# The London equation for three and four electrons

**1. What is assumed.** $N=3$ or $4$ atoms sit at fixed positions, each with one electron in a real, normalised orbital $\phi_i$. The Hamiltonian $\hat H$ is real, spin-free and symmetric in the electrons. It includes the nuclear repulsion, and its zero is the energy of the separated atoms. Write $\Phi=\phi_1(1)\cdots\phi_N(N)$, and let $P^r$ and $P^\sigma$ be a permutation $P$ acting on positions and on spins. The London equation rests on three premises.

- **(A)** Each orbital is singly occupied: the trial functions are antisymmetrised products of $\Phi$ with a spin function $\chi$.
- **(B)** The overlap $\langle\Phi|P^r\Phi\rangle$ is set to zero for every $P$ other than the identity.
- **(C)** The element $\langle\Phi|\hat HP^r\Phi\rangle$ is kept for the identity and for single transpositions, and set to zero otherwise.

The retained elements are the Coulomb and exchange integrals,

$$Q=\langle\Phi|\hat H\Phi\rangle,\qquad J_{ij}=\langle\Phi|\hat HP^r_{ij}\Phi\rangle .$$

Premises (B) and (C) truncate sums over permutations; they do not require orthogonal orbitals. Here $J_{ij}$ is an element of the whole Hamiltonian, electron–nucleus attraction included.

**2. How spin enters a spin-free problem.** The trial function is

$$\Psi_\chi=\frac{1}{\sqrt{N!}}\,\mathcal A\,\Phi\chi,\qquad \mathcal A=\sum_P \operatorname{sgn}(P)\,P^rP^\sigma .$$

The operator $\mathcal A$ is Hermitian and commutes with $\hat H$. Also $\mathcal A^2=N!\,\mathcal A$, because each permutation arises $N!$ times as a product of two. Hence

$$\langle\Psi_{\chi'}|\hat H\Psi_\chi\rangle=\sum_P\operatorname{sgn}(P)\,\langle\Phi|\hat HP^r\Phi\rangle\,\langle\chi'|P^\sigma\chi\rangle .$$

Replacing $\hat H$ by $1$ and using (B) gives $\langle\Psi_{\chi'}|\Psi_\chi\rangle=\langle\chi'|\chi\rangle$. By (C), the variational problem is then the ordinary eigenvalue problem of the spin operator

$$H_s=Q-\sum_{i<j}J_{ij}P_{ij},\tag{1}$$

where $P_{ij}$ exchanges spins $i$ and $j$. The minus sign is the parity of a transposition.

**3. Which sign of $J$ binds.** $P_{ij}$ equals $-1$ on a pair singlet and $+1$ on a pair triplet. With $\hbar=1$, the operator $(\mathbf s_i+\mathbf s_j)^2$ equals $0$ and $2$ on these states, so

$$P_{ij}=(\mathbf s_i+\mathbf s_j)^2-1.\tag{2}$$

For two electrons, (1) gives the singlet energy $E_S=Q+J$ and the triplet energy $E_T=Q-J$. In this convention a negative $J$ favours singlet pairing.

**4. Why three electrons give two roots.** Each $P_{ij}$ commutes with the total spin $\mathbf S$, so (1) can be solved at fixed $S$ and $S_z$. For $S_z=\tfrac12$ there are three products, $\alpha\alpha\beta$, $\alpha\beta\alpha$ and $\beta\alpha\alpha$. Their symmetric sum belongs to the quartet. The orthogonal complement holds two doublets:

$$\chi_1=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2},\qquad \chi_2=\frac{2\alpha\alpha\beta-\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt6}.$$

Spins 1 and 2 form a singlet in $\chi_1$ and a triplet in $\chi_2$, which fixes $P_{12}$. Exchanging spins 2 and 3 gives

$$P_{23}\chi_1=\frac{\alpha\alpha\beta-\beta\alpha\alpha}{\sqrt2}=\tfrac12\chi_1+\tfrac{\sqrt3}{2}\chi_2,$$

$$P_{23}\chi_2=\frac{2\alpha\beta\alpha-\alpha\alpha\beta-\beta\alpha\alpha}{\sqrt6}=\tfrac{\sqrt3}{2}\chi_1-\tfrac12\chi_2 .$$

The third exchange is $P_{13}=P_{12}P_{23}P_{12}$, which reverses the off-diagonal signs of $P_{23}$. In the basis $(\chi_1,\chi_2)$,

$$P_{12}=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\quad P_{23}=\frac12\begin{pmatrix}1&\sqrt3\\ \sqrt3&-1\end{pmatrix},\quad P_{13}=\frac12\begin{pmatrix}1&-\sqrt3\\ -\sqrt3&-1\end{pmatrix}.\tag{3}$$

**5. Where the square root comes from.** Put $a=J_{12}$, $b=J_{23}$, $c=J_{13}$. Inserting (3) into (1) gives

$$H_s=Q+\begin{pmatrix}x&y\\y&-x\end{pmatrix},\qquad x=a-\frac{b+c}{2},\quad y=\frac{\sqrt3}{2}(c-b).\tag{4}$$

The secular equation is $(E-Q)^2=x^2+y^2$. Expanding the squares,

$$x^2+y^2=a^2+b^2+c^2-ab-bc-ca,$$

and the right side is half the sum of the three squared differences. This yields the **London equation**

$$\boxed{E_\pm=Q\pm\rho,\qquad \rho=\sqrt{\tfrac12\left[(a-b)^2+(b-c)^2+(c-a)^2\right]}}\tag{5}$$

A common shift of $a$, $b$ and $c$ drops out because the three matrices (3) add to zero.

**6. Why a fourth electron changes nothing but the labels.** Adding a spin $\tfrac12$ to the quartet gives $S=1$ or $2$, whereas each doublet gives $S=0$ or $1$. Four electrons therefore have two singlets,

$$\Theta_k=\frac{\chi_k\,\beta-(S_-\chi_k)\,\alpha}{\sqrt2},\qquad k=1,2,$$

where $S_-$ lowers the spin of the first three electrons. The exchanges $P_{12}$, $P_{23}$ and $P_{13}$ commute with $S_-$ and leave the fourth spin alone, so they keep the matrices (3).

For the other three exchanges, set $\mathbf A=\mathbf s_1+\mathbf s_2$ and $\mathbf B=\mathbf s_3+\mathbf s_4$. These commute, and (2) gives

$$P_{12}-P_{34}=\mathbf A^2-\mathbf B^2=(\mathbf A-\mathbf B)\cdot\mathbf S .$$

Every component of $\mathbf S$ annihilates a singlet. Thus $P_{34}=P_{12}$ on the singlets, and relabelling gives $P_{14}=P_{23}$ and $P_{24}=P_{13}$. Equations (4) and (5) hold for the four-electron singlets with

$$a=J_{12}+J_{34},\qquad b=J_{23}+J_{14},\qquad c=J_{13}+J_{24}.\tag{6}$$

**7. Why the meeting is a cone.** The gap $2\rho$ vanishes when both $x=0$ and $y=0$. These two conditions are equivalent to $a=b=c$. Over the $(x,y)$ plane, $E_\pm-Q=\pm\sqrt{x^2+y^2}$ is a circular double cone. If $x$ and $y$ have linearly independent gradients in nuclear coordinates at the degeneracy, they can serve as two local coordinates, and the gap opens linearly along both.

Write $x=\rho\cos\theta$ and $y=\rho\sin\theta$. Substitution in (4) shows that the lower eigenvector is

$$\psi_-=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.$$

It changes sign when carried continuously once round the apex. The square of its first component is the probability that spins 1 and 2 form a singlet:

$$p=\sin^2\frac\theta2=\frac12\left(1-\frac{x}{\rho}\right).\tag{7}$$

**8. What is needed to apply it to H₂ + H₂.** A fourth premise turns the integrals into functions of geometry.

- **(D)** $Q=\sum_{i<j}q(R_{ij})$ and $J_{ij}=J(R_{ij})$, where $R_{ij}$ is an internuclear distance. Following comment 3, $q=\tfrac12(E_S+E_T)$ and $J=\tfrac12(E_S-E_T)$ are taken from two-atom curves, with $J<0$ and $J'=dJ/dR>0$ at the distances used.

Place atoms 1 to 4 on alternate corners of a box, at $(0,0,0)$, $(0,Y,Z)$, $(X,0,Z)$ and $(X,Y,0)$. Opposite pairs then have equal lengths: $R_{12}=R_{34}=u$, $R_{23}=R_{14}=v$ and $R_{13}=R_{24}=w$, with

$$u^2=Y^2+Z^2,\qquad v^2=X^2+Y^2,\qquad w^2=X^2+Z^2 .$$

By (6) and (D),

$$a=2J(u),\quad b=2J(v),\quad c=2J(w),\quad Q=2\left[q(u)+q(v)+q(w)\right].\tag{8}$$

The flat box $Y=0$ is a rectangle with sides $u$, $v$ and diagonal $w=\sqrt{u^2+v^2}$. If the pair curves vanish at large distance, then $v\to\infty$ gives $b=c=0$ and $E_-=2E_S(u)$, the energy of two separate molecules.

**9. Why the square is not the intersection.** The structure with bonds 12 and 34 is $K_1=(1,0)^T$. The structure with bonds 23 and 14 is the eigenvector of $P_{23}$ with eigenvalue $-1$, namely $K_2=(\tfrac12,-\tfrac{\sqrt3}{2})^T$. Their mean energies follow from (4):

$$E_1=Q+a-\frac{b+c}{2},\qquad E_2=Q+b-\frac{a+c}{2}.$$

These cross at the square, where $a=b$. The roots (5) do not cross: a diagonal is longer than either side, so $c>a$ and $c>b$, and $\rho>0$ for every rectangle covered by (D).

For a square of side $L$,

$$\rho=c-a=2\left[J(\sqrt2L)-J(L)\right],\qquad x=-\frac{\rho}{2},\qquad y=\frac{\sqrt3}{2}\rho .$$

Hence $\theta=2\pi/3$ and $\psi_-\propto K_1+K_2$. This state lies $\rho/2$ below $E_1=E_2=Q-\rho/2$. By (7) and symmetry, each side is a singlet with probability $\tfrac34$. Each diagonal is a pure triplet, since (3) gives $P_{13}\psi_-=\psi_-$. Inserting (8) into $E_-=Q+a-c$ reproduces these weights:

$$E_-^{\mathrm{sq}}(L)=3E_S(L)+E_T(L)+2E_T(\sqrt2L).\tag{9}$$

**10. Where the intersection is.** Because $J$ is strictly increasing, $a=b=c$ in (8) requires $u=v=w$. The box is then a cube, and the atoms form a regular tetrahedron. The linear map from $X^2,Y^2,Z^2$ to $u^2,v^2,w^2$ is invertible, so the three lengths can be varied independently there. For small changes $\delta_u,\delta_v,\delta_w$ from a common edge $L$, expanding (8) in (5) gives, to first order,

$$E_+-E_-=4J'(L)\sqrt{\tfrac12\left[(\delta_u-\delta_v)^2+(\delta_v-\delta_w)^2+(\delta_w-\delta_u)^2\right]}.\tag{10}$$

This is the cone of comment 7 in nuclear coordinates.

**11. Square against rectangle in numbers.** Take a model H₄ with the assumed pair curves

$$E_S=D(z^2-2z),\qquad E_T=\tfrac12D(z^2+2z),\qquad z=e^{-\kappa(R-R_0)},$$

and the assumed parameters $D=$ 4.5 eV, $R_0=$ 0.75 Å and $\kappa=$ 2 Å⁻¹. All numbers below belong to this model. The pair functions are

$$q=\tfrac14D(3z^2-2z),\qquad J=\tfrac14D(z^2-6z),\qquad J'=\tfrac12\kappa Dz(3-z),$$

so the sign conditions in (D) hold for $z<3$, which covers every distance used here.

The square energy (9) has a minimum at $L=$ 1.082 Å. Deform this square at fixed perimeter, with $u=L-d$ and $v=L+d$. Equations (8), (5) and (7) give the following values, with energies in eV.

| $d$ (Å) | $a$ | $b$ | $c$ | $Q$ | $E_-$ | $E_+$ | $p$ |
|---|---|---|---|---|---|---|---|
| 0 | -6.35 | -6.35 | -2.74 | -1.70 | -5.32 | 1.91 | 0.750 |
| 0.1 | -7.60 | -5.29 | -2.70 | -1.50 | -5.74 | 2.74 | 0.925 |
| 0.2 | -9.04 | -4.39 | -2.60 | -0.85 | -6.61 | 4.90 | 0.982 |
| 0.3 | -10.68 | -3.63 | -2.45 | 0.38 | -7.33 | 8.09 | 0.996 |

Down the table the lower root falls, the gap widens, and $p$ rises as the spins pair along the short sides. Reversing the sign of $d$ interchanges $a$ and $b$ and leaves both roots unchanged. The square is a local maximum of $E_-$ along this path, 3.68 eV above the energy $-2D$ of two separate molecules at $R_0$. Its two singlets are 7.23 eV apart, so the exchange of partners through the square is an avoided crossing.

The energies $E_\pm$ of the two singlets are plotted against $d$ at fixed $L=$ 1.082 Å, together with the mean energies $E_1$ (bonds 12 and 34) and $E_2$ (bonds 23 and 14) of comment 9. The mean energies cross at the square, where the two roots come closest but stay 7.23 eV apart. On either side the lower root approaches the energy of the structure with bonds along the short sides, $E_2$ for $d<0$ and $E_1$ for $d>0$.

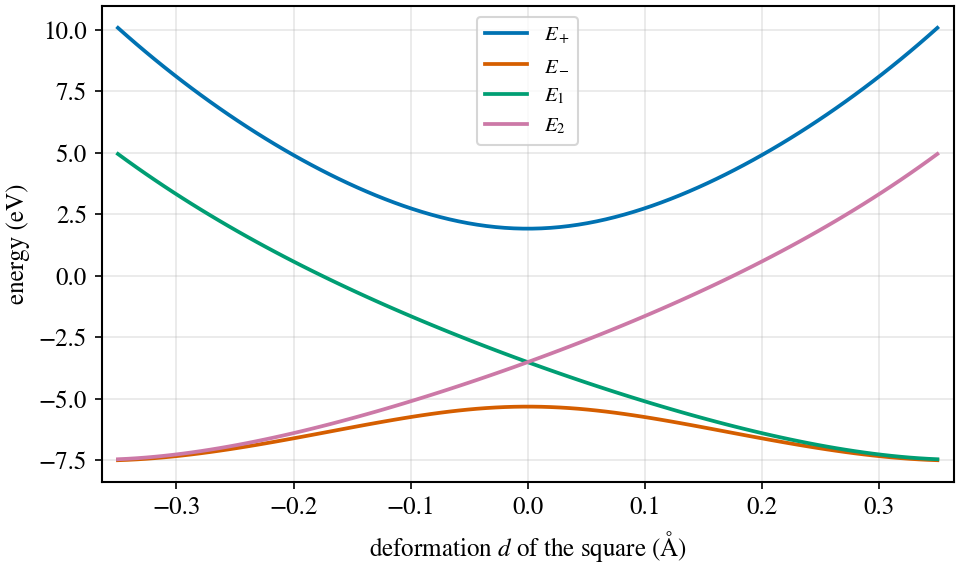

At the regular tetrahedron with the same edge $L$, the two singlets meet at $6q(L)=$ -1.58 eV. Stretching one pair of opposite edges opens the gap, by (10), with slope $4J'(L)=$ 23.0 eV/Å.